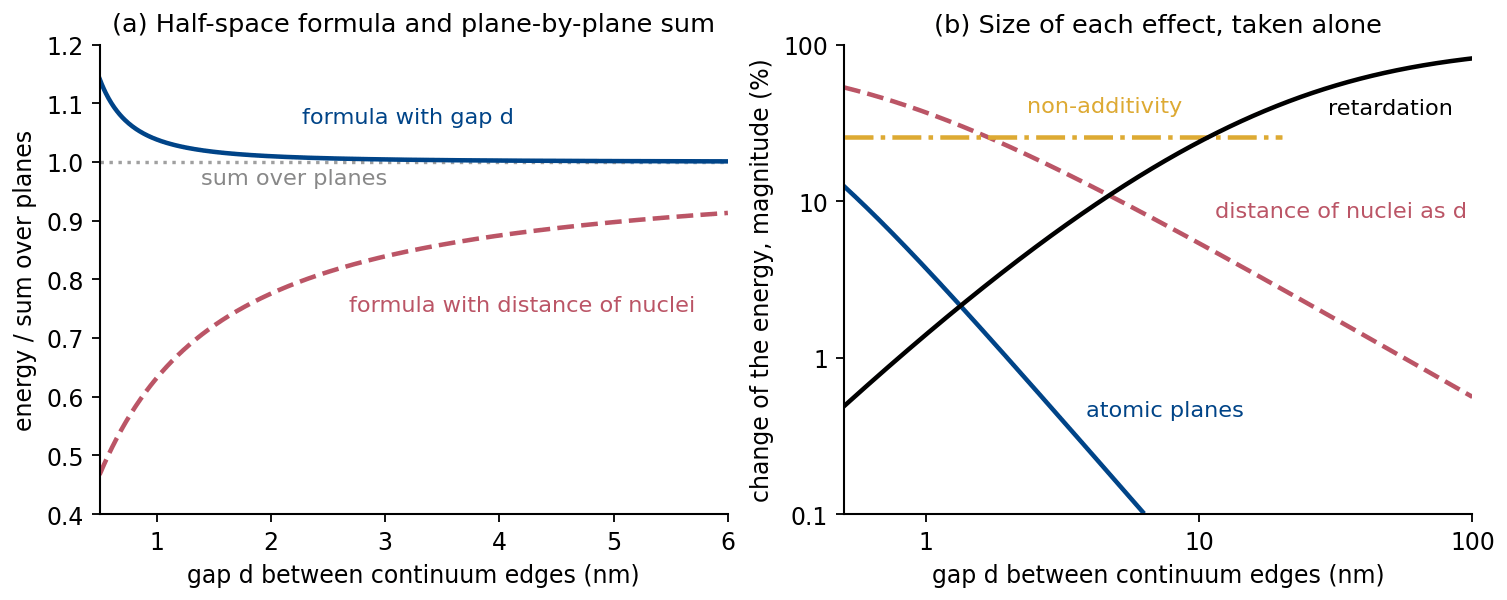

An error-budget plot puts corrections of different origin on one pair of axes. Here the quantity being corrected is the van der Waals energy per area of two thick, flat solids across a vacuum gap $d$, in the continuum pairwise formula

$$E=-\frac{A}{12\pi d^2},$$

where $A$ is the Hamaker constant. The solids are models with round-number parameters: simple cubic stacking, plane spacings just under 0.3 nm, and atoms that respond as 10 eV oscillators.

**1. Get signs and references from the linear panel.**
Panel (b) shows magnitudes only. Panel (a) supplies two of the signs: the blue curve lies above the plane-by-plane sum, so the formula overestimates the attraction, while the dashed curve lies below it. The other two effects in (b), non-additivity and retardation, both weaken the attraction.

Check the denominators too. At the left edge, blue stands about 14 % above the sum in (a) but starts near 12 % in (b). Both are right: for blue, (b) divides the same difference by the formula, and $1-1/1.14\approx0.12$. The dashed curve keeps the plane sum as its reference in both panels.

**2. Read slopes as origins.**
On log–log axes, a power law is a straight line. Follow blue in (b) from 1 % down to 0.1 %: the gap grows from about 2 to a little over 6 nm, a factor near $\sqrt{10}$. The slope is therefore $-2$.

The dashed line falls more slowly, with slope $-1$ at large gaps. It shows the error made by inserting the distance between the outermost nuclei, $d+\delta$, in place of $d$. Since $E\propto d^{-2}$, a small offset costs a fraction $2\delta/d$. Test this at the right edge: take the dashed reading as a fraction, halve it and multiply by 100 nm. You should recover roughly one plane spacing, which is half a spacing from each solid.

The two slopes separate two questions. Where the solid begins is a first-order matter; that it consists of discrete planes is second-order, provided the continuum edge is placed half a spacing outside the last nuclei. At 2 nm, the wrong origin costs over twenty times as much as the graininess itself.

**3. Read a flat line as a changed coefficient.**
Non-additivity, the response of each atom to all the others, keeps the $d^{-2}$ law and rescales its prefactor. Widening the gap therefore doesn't cure it. The line comes from an instantaneous calculation and stops at 20 nm, about the length $c/\omega_0$ at which light's travel time matters for these oscillators ($\omega_0$ is their frequency). Its height belongs to these model densities and shouldn't be carried over to a real material such as silicon.

**4. Use crossings to find the working window.**
Find where blue meets black. To the left, atomic planes distort the $d^{-2}$ law more; to the right, retardation does. The height of this crossing sets a floor: at every gap drawn, at least one of the two effects is that large or larger. Both weaken the attraction and both are small here, so their combined cost is roughly twice the height you read.

Adding works only for small corrections. Where black meets yellow, each effect alone removes about a quarter, and the plot doesn't determine their joint effect.

**5. Near 100 %, read what remains.**
The black curve flattens towards the upper right because a loss can't exceed the whole. At 100 nm it reads about 80 %, so only a fifth of the energy survives and the formula is too large by a factor of about five. On this axis, the last stretch below 100 % looks harmless, yet going from 80 to 90 % would halve the remaining energy.

**The resulting scale, for this model**

| Gap | What to include |
|---|---|
| 0.5 to 2 nm | Non-additivity is the largest physical correction; atomic planes cost from over 10 % down to 1 %. A misplaced origin can exceed both. |
| 2 to 11 nm | Planes are negligible at the 1 % level. Non-additivity still leads, while retardation grows from a few per cent to equal it. |
| Above 11 nm | Retardation becomes the leading correction and must be part of the calculation. |

At the narrow end, electron overlap and bonding also enter as the gap approaches atomic spacings. None of these curves contains them, so the left edge isn't a complete budget for solids near contact.